Charge pumped by the Meyer model: the assumption of a fixed depletion charge

The Meyer model represents the charge stored in a MOS transistor by voltage-dependent capacitors attached to the gate. Round a closed loop in the (V_GS, V_GD) plane its source capacitor passes a net charge given by an area integral, and its drain capacitor passes the opposite charge. Both statements rest on the assumption that the depletion charge under the channel is independent of the channel potential, that is, that there is no body effect. We derive the result with this assumption in view, restore the dependence to first order, and evaluate the correction for the transfer switch of a switched-capacitor integrator clocked at 10 MHz.

Premises and conventions

The transistor is a long n-channel device of width W and length L. Its oxide capacitance per unit area is C_ox, and C = WLC_ox. The gate, source and drain potentials V_G, V_S and V_D are measured from the body, with V_GS = V_G − V_S and V_GD = V_G − V_D. We use the gradual-channel approximation in strong inversion, with drift at a constant mobility μ, and include no overlap or junction capacitances. Electrons enter and leave the channel through its two ends. The channel is quasi-static: at each instant its charge is that of the steady state at the instantaneous terminal voltages.

The channel potential V(x) runs from V_S at x = 0 to V_D at x = L, and the surface potential is φ₀ + V with φ₀ constant. If V_FB is the flat-band voltage, the gate carries a charge C_ox(V_G − V_FB − φ₀ − V) per unit area. This is balanced by the charge −σ(V) of the depleted acceptors and the charge −C_ox u of the electrons, so that

u = V_G − V_FB − φ₀ − V − σ(V)/C_ox.   (1)

We call u the local overdrive. Where a terminal potential would make it negative, the channel is empty, and V takes instead the value that makes u vanish.

The Meyer construction regards the total gate charge Q_G as a function of V_GS, V_GD and V_G and assigns each partial derivative to a capacitor:

dQ_G = C_gs dV_GS + C_gd dV_GD + C_gb dV_G.   (2)

The three terms are taken to be the charges that pass from the gate to the source, the drain and the body. The remaining element of the model is the steady-state channel current between drain and source. Over a cycle that returns all terminal potentials to their starting values, the capacitors pass

q_s = ∮ C_gs dV_GS,   q_d = ∮ C_gd dV_GD,   q_b = ∮ C_gb dV_G,   (3)

each counted positive away from the gate. Time does not appear in these integrals, so they depend on the path and not on the speed at which it is followed. Since Q_G is a single-valued function of the voltages, the net gate charge per cycle is zero:

q_s + q_d + q_b = 0.   (4)

Where the assumption enters

Choose a reference channel potential V_R, and assume that σ keeps the value σ_R = σ(V_R) at every V. With the threshold voltage V_T = V_FB + φ₀ + σ_R/C_ox, equation (1) becomes u = V_G − V − V_T. Its values at the two ends of the channel are

a = V_GS − V_T,   b = V_GD − V_T.

The current μWC_ox u dV/dx is the same at every x, and du = −dV, so dx is proportional to u du. The mean of u along the channel is therefore a ratio of two integrals taken between b and a:

F(a, b) = ∫ u² du / ∫ u du = (2/3)(a² + ab + b²)/(a + b).   (5)

This holds for a > 0 and b > 0, the triode region. Elsewhere a negative argument is replaced by zero, which gives F = 2a/3 in saturation (a > 0, b ≤ 0) and F = 0 in cutoff (a ≤ 0, b ≤ 0). We write F₁ and F₂ for the derivatives with respect to the first and second arguments. In the triode region

F₁ = (2/3)[1 − b²/(a + b)²],   F₂ = (2/3)[1 − a²/(a + b)²].   (6)

Both equal 1/2 on the diagonal a = b > 0. In saturation F₁ = 2/3 and F₂ = 0, and in cutoff both vanish.

The electron charge is −CF, and the gate charge is Q_G = CF + WLσ_R. Comparison with (2) gives C_gs = CF₁, C_gd = CF₂ and C_gb = 0. Now take a simple loop, run anticlockwise with V_GS on the horizontal axis and V_GD on the vertical axis. By Green's theorem q_s equals the area integral

P = −∬ (∂C_gs/∂V_GD) dV_GS dV_GD = (4C/3) ∬ ab/(a + b)³ da db.   (7)

The last integral covers the part of the enclosed area that lies in the triode region, since ∂F₁/∂b vanishes outside it. For a ≠ 0 the function F₁ is continuous in b, and its derivative is integrable at the origin, so the loop may cross into saturation and cutoff. Reversing the loop reverses the sign.

The integrand is positive, so a simple loop that encloses part of the triode region has P ≠ 0. Hence C_gs dV_GS is not the differential of any stored charge: the source capacitor delivers charge cycle after cycle while the transistor returns to the same state. With C_gb = 0, equation (4) gives q_d = −P, so the drain capacitor removes the same amount.

The assumption has been used twice. First, it made u a function of the difference V_G − V, so that the two voltages V_GS and V_GD fix the state of the channel and a loop in their plane fixes the pumped charge. Second, it made Q_G differ from CF by a constant, so that C_gb vanishes and q_s and q_d cancel.

Letting the depletion charge respond

For a uniform acceptor density N and a semiconductor permittivity ε_s, the depletion approximation gives σ(V) = √[2eε_s N(φ₀ + V)], where e is the elementary charge. The fixed charge σ_R is the zeroth term of the Taylor series about V_R. Keeping the next term gives

σ(V) = σ_R + δC_ox(V − V_R),   δ = (1/C_ox) √[eε_s N/(2(φ₀ + V_R))].   (8)

The pure number δ is the ratio of the depletion capacitance to the oxide capacitance, and we put n = 1 + δ. The quadratic term of the series is −(V − V_R)/[4(φ₀ + V_R)] times the linear one. We take the linear law (8) as the premise of what follows; setting δ = 0 restores the original assumption.

The overdrive is now u = V_G − V − V_T − δ(V − V_R), with end values

A = a − δ(V_S − V_R),   B = b − δ(V_D − V_R).   (9)

Because du = −n dV with constant n, the element dx is still proportional to u du. The mean overdrive is thus F(A, B), with the same function F, and the electron charge is −CF(A, B).

The gate charge per unit area is C_ox u + σ(V). To average it along the channel, eliminate V by means of n(V − V_R) = V_G − V_T − V_R − u. The result is

Q_G = (C/n)[F(A, B) + δ(V_G − V_T − V_R)] + WLσ_R.   (10)

From (9), dA = n dV_GS − δ dV_G and dB = n dV_GD − δ dV_G. Differentiating (10) and comparing with (2), we find

C_gs = CF₁,   C_gd = CF₂,   C_gb = (δ/n)C(1 − F₁ − F₂),   (11)

where from here on F and its derivatives are evaluated at (A, B). The source and drain capacitances keep their form, with shifted arguments. The gate–body capacitance is new. In the triode region it equals (δC/3n)(A − B)²/(A + B)², in saturation δC/(3n), and in cutoff δC/n.

To find the pumped charges, write (9) in the form dV_GS = dA + δ dV_S and dV_GD = dB + δ dV_D, and insert this in (3). The integral C∮F₁ dA is the area integral (7), taken over the image of the cycle in the (A, B) plane; call it P′. The integral C∮F₂ dB equals −P′, because the two add up to C∮dF = 0. Therefore

q_s = P′ + δ ∮ C_gs dV_S,   q_d = −P′ + δ ∮ C_gd dV_D,   (12)

and by (4)

q_s + q_d = −q_b = δ ∮ (C_gs dV_S + C_gd dV_D).   (13)

The response of the depletion charge produces two corrections. The loop is deformed, which changes P to P′. In addition, source and drain together now exchange a net charge with the body through the gate node, although the net gate charge remains zero.

The origin of (13) appears in the differential of the electron charge. From (9) and (11),

C dF = C_gs dV_GS + C_gd dV_GD − δ(C_gs dV_S + C_gd dV_D).   (14)

The left side is the positive charge that source and drain together must receive when the channel draws electrons from them. The Meyer capacitors supply the first two terms on the right. The last term is the charge that two further capacitors would supply, δC_gs from body to source and δC_gd from body to drain, and the construction (2) contains neither. Adding them would cancel the line integrals in (12) and leave the opposite charges P′ and −P′.

The line integrals can be non-zero for a loop of zero area. Let source and drain move together, so that the cycle lies on the diagonal and P = P′ = 0. Let the gate turn the channel on with both terminals at V₁, let them move to V₂ while it is on, and let them return after it has been turned off. Since C_gs = C_gd = C/2 while the channel is on, (12) gives

q_s = q_d = δC(V₂ − V₁)/2.

The same value follows directly from (3): the channel forms at V_GS = V_T + δ(V₁ − V_R) and vanishes at V_GS = V_T + δ(V₂ − V_R), and the capacitance C/2 acts between these two voltages. For δ ≠ 0, the loop in the (V_GS, V_GD) plane no longer determines the pumped charges.

The cycle of an integrator switch

Let the transistor be the transfer switch of an integrator. Its source is the summing node, which an ideal amplifier with feedback capacitor C_f holds at a fixed potential; we choose this potential as V_R. Its drain is connected to a sampling capacitor C_in, whose other plate is at a fixed potential. The clock moves the gate between 0, where the transistor is cut off, and V_H. The overdrive at the source with the clock high is h = V_H − V_R − V_T, and the sampled signal is Δ > 0.

We prescribe the path as follows. The clock edges are so short that the channel current carries no charge during them, C_in is so large that the drain stays put during them, and the high phase is long enough to complete the transfer. With w = nΔ, and with the condition w ≤ h, the cycle has four legs.

Leg 1. The gate rises with the drain at V_R + Δ. The point (A, B) moves along the line B = A − w, from cutoff through saturation, until A = h.

Leg 2. The gate stays high while C_in discharges through the channel. The drain falls to V_R, and B rises from h − w to h at fixed A = h.

Leg 3. The gate falls with V_D = V_S, and the point returns to cutoff along the diagonal.

Leg 4. With the transistor off, an ideal switch recharges C_in to V_R + Δ.

The loop is anticlockwise. In cutoff Q_G is a function of V_G alone, whatever the form of σ(V), and legs 1 and 3 cover this range in opposite directions. Their contributions there cancel, so the linear law (8) is needed just for V_R ≤ V ≤ V_R + Δ.

We evaluate P′ as the line integral C∮F₁ dA. Legs 2 and 4 have dA = 0. On leg 3 the integrand is 1/2, so P′/C is the integral of F₁ − 1/2 along leg 1 from A = 0 to A = h. The saturated stretch 0 < A < w contributes (2/3 − 1/2)w = w/6. On the rest, put s = A + B. Since A − B = w is fixed, we have B/s = (1 − w/s)/2 and

F₁ − 1/2 = w/(3s) − w²/(6s²).

Here dA = ds/2, and s runs from w to 2h − w. With r = w/(2h − w), which lies in the range 0 < r ≤ 1, this stretch contributes −(w/6) ln r − (w/12)(1 − r). The sum is

P′ = (Cw/12)(1 + r − 2 ln r).   (15)

The source does not move, so the first line integral in (12) vanishes. The second receives its whole value from leg 2, because C_gd = 0 on leg 4. On leg 2, dV_D = −dB/n, and (13) gives

q_b = (δ/n)C[F(h, h) − F(h, h − w)].

Equation (5) can be rewritten as F = (A + B)/2 + (A − B)²/[6(A + B)], so the bracket equals w/2 − wr/6. The three charges per cycle are

q_s = P′,   q_b = δCΔ(3 − r)/6,   q_d = −P′ − q_b.   (16)

The first correction

At δ = 0 we have w = Δ, and r takes the value r₀ = Δ/(2h − Δ). The uncorrected result is then q_s = −q_d = P₀, with

P₀ = (CΔ/12)(1 + r₀ − 2 ln r₀).

Turning on δ widens the loop from Δ to Δ + δΔ at fixed h. Since w dr/dw = r(1 + r), differentiation of (15) gives

dP′/dw = (C/12)[1 + r − 2 ln r + (r − 2)(1 + r)] = (C/12)(r² − 1 − 2 ln r).

To first order in δ, therefore,

q_s = P₀ + δ(CΔ/12)(r₀² − 1 − 2 ln r₀) + O(δ²),   (17)

q_b = δCΔ(3 − r₀)/6 + O(δ²),   (18)

and q_d is minus their sum.

The function r₀² − 1 − 2 ln r₀ vanishes at r₀ = 1 and has the negative derivative 2r₀ − 2/r₀ below that point, so the correction in (17) is positive for r₀ < 1. Relative to P₀ it is

δ(r₀² − 1 − 2 ln r₀)/(1 + r₀ − 2 ln r₀).

The denominator exceeds the bracket in the numerator by (1 + r₀)(2 − r₀), which is positive. The first-order fractional increase of the source charge thus lies between 0 and δ. The charge q_b has no zeroth-order part, so (18) is its leading term.

What reaches the summing node

The channel joins source and drain during leg 2, so the charge received by the summing node must be found from a balance over both nodes. From the start of leg 1 to the end of leg 2, the sampling capacitor gives up C_inΔ. The channel current moves charge between the two nodes without changing their total. The two Meyer capacitors add the integral of C_gs dV_GS + C_gd dV_GD over these legs. By (14), with F rising from 0 to h, this integral is Ch + δ∫C_gd dV_D = Ch − q_b.

On leg 3 the channel carries no charge, and the source capacitor passes −Ch/2. The charge that the drain capacitor passes on this leg stays on C_in and is erased on leg 4. The summing node therefore receives, per cycle,

Q_M = C_inΔ + Ch/2 − q_b.   (19)

Compare this with the balance obtained by counting the channel electrons themselves. Forming a channel of charge −Ch leaves +Ch on the two nodes. On leg 3 the transistor is symmetric, so half of the electrons leave through each end. The summing node then receives

Q = C_inΔ + Ch/2.

The error of the Meyer model in the integrator is Q_M − Q = −q_b. The area integral P′ has dropped out, since it enters the source and drain nodes with opposite signs and the closed switch connects them. With a fixed depletion charge, the Meyer model gives the correct transferred charge on this cycle in spite of P₀ ≠ 0. The correction (18) is the leading term of the whole error.

The output changes by −Q_M/C_f per cycle, so the Meyer model displaces it by +q_b/C_f in each cycle. As a fraction of the signal charge, the error is

(Q_M − Q)/(C_inΔ) = −δ(C/C_in)(3 − r)/6.   (20)

Because 0 < r ≤ 1, its magnitude lies between δC/(3C_in) and δC/(2C_in). It tends to the upper value for small signals, where it acts as an error in the gain of the integrator.

Size of the correction at 10 MHz

All device and circuit values apart from the clock frequency f are assumed parameters of a model system, and the results are those of this model. The transistor has W = 2 μm, L = 0.5 μm and an oxide 10 nm thick, with relative permittivities of 4 for the oxide and 12 for the semiconductor. We take N = 10¹⁷ cm⁻³, φ₀ = 0.8 V and V_T = 0.5 V. The circuit has V_R = 1 V, V_H = 3 V, Δ = 0.5 V, C_in = 1 pF and C_f = 10 pF.

These values give C = 3.54 fF and, from (8), δ = 0.194. At V = V_R + Δ the omitted quadratic term of σ has 6.9 percent of the magnitude of the linear term. The overdrive is h = 1.50 V and the loop width is w = 0.597 V, so the condition w ≤ h is met. The two ratios are r₀ = 0.200 and r = 0.248. The charges per cycle are as follows.

Fixed depletion charge: q_s = 0.652 fC, q_d = -0.652 fC, q_b = 0.

First order in δ, from (17) and (18): q_s = 0.717 fC, q_d = -0.877 fC, q_b = 0.160 fC.

Linear law without expansion in δ, from (15) and (16): q_s = 0.711 fC, q_d = -0.868 fC, q_b = 0.158 fC.

The first correction raises the source charge by 9.9 percent and the magnitude of the drain charge by 35 percent. Without the expansion the figures are 9.0 and 33 percent. The drain charge changes more because it takes up q_b as well as the change in the area integral. These fractions are independent of f as long as the path is the prescribed one.

How does the correction depend on the size of the sampled signal? The plot shows q_s, −q_d and q_b from (16), together with the fixed-charge result q_s = −q_d = P₀, as Δ grows almost to the limit w = h at fixed C = 3.54 fF, δ = 0.194 and h = 1.50 V; the vertical line marks the example, Δ = 0.5 V. The source charge stays slightly above P₀ and nearly rejoins it at the largest signals, whereas the gap between −q_d and q_s, which equals q_b, widens throughout the range.

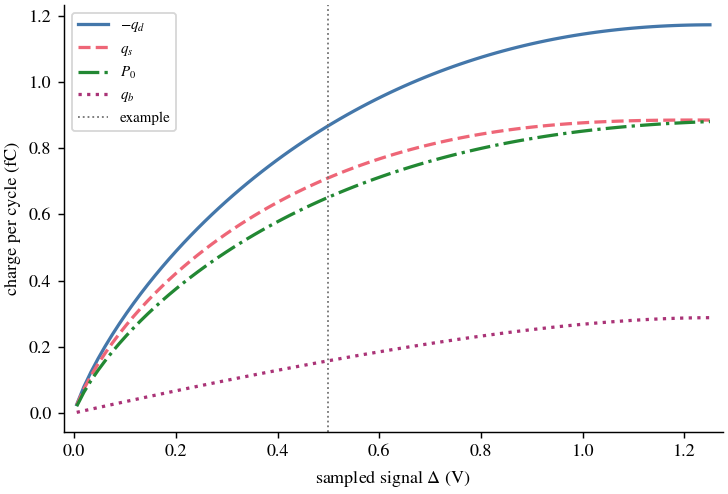

The clock frequency converts the charges into mean currents. With a fixed depletion charge, the source capacitor carries fP₀ = 6.52 nA and the drain capacitor the opposite current. With the depletion charge responding, (16) gives 7.11 nA and −8.68 nA. Their sum falls short of zero by fq_b = 1.58 nA, which is the mean current missing from the summing node. By (20) it amounts to 0.032 percent of the signal current. The output of the Meyer model departs from that of the charge-conserving balance by q_b/C_f = 15.8 μV per cycle, and at 10 MHz this difference accumulates at 158 V/s.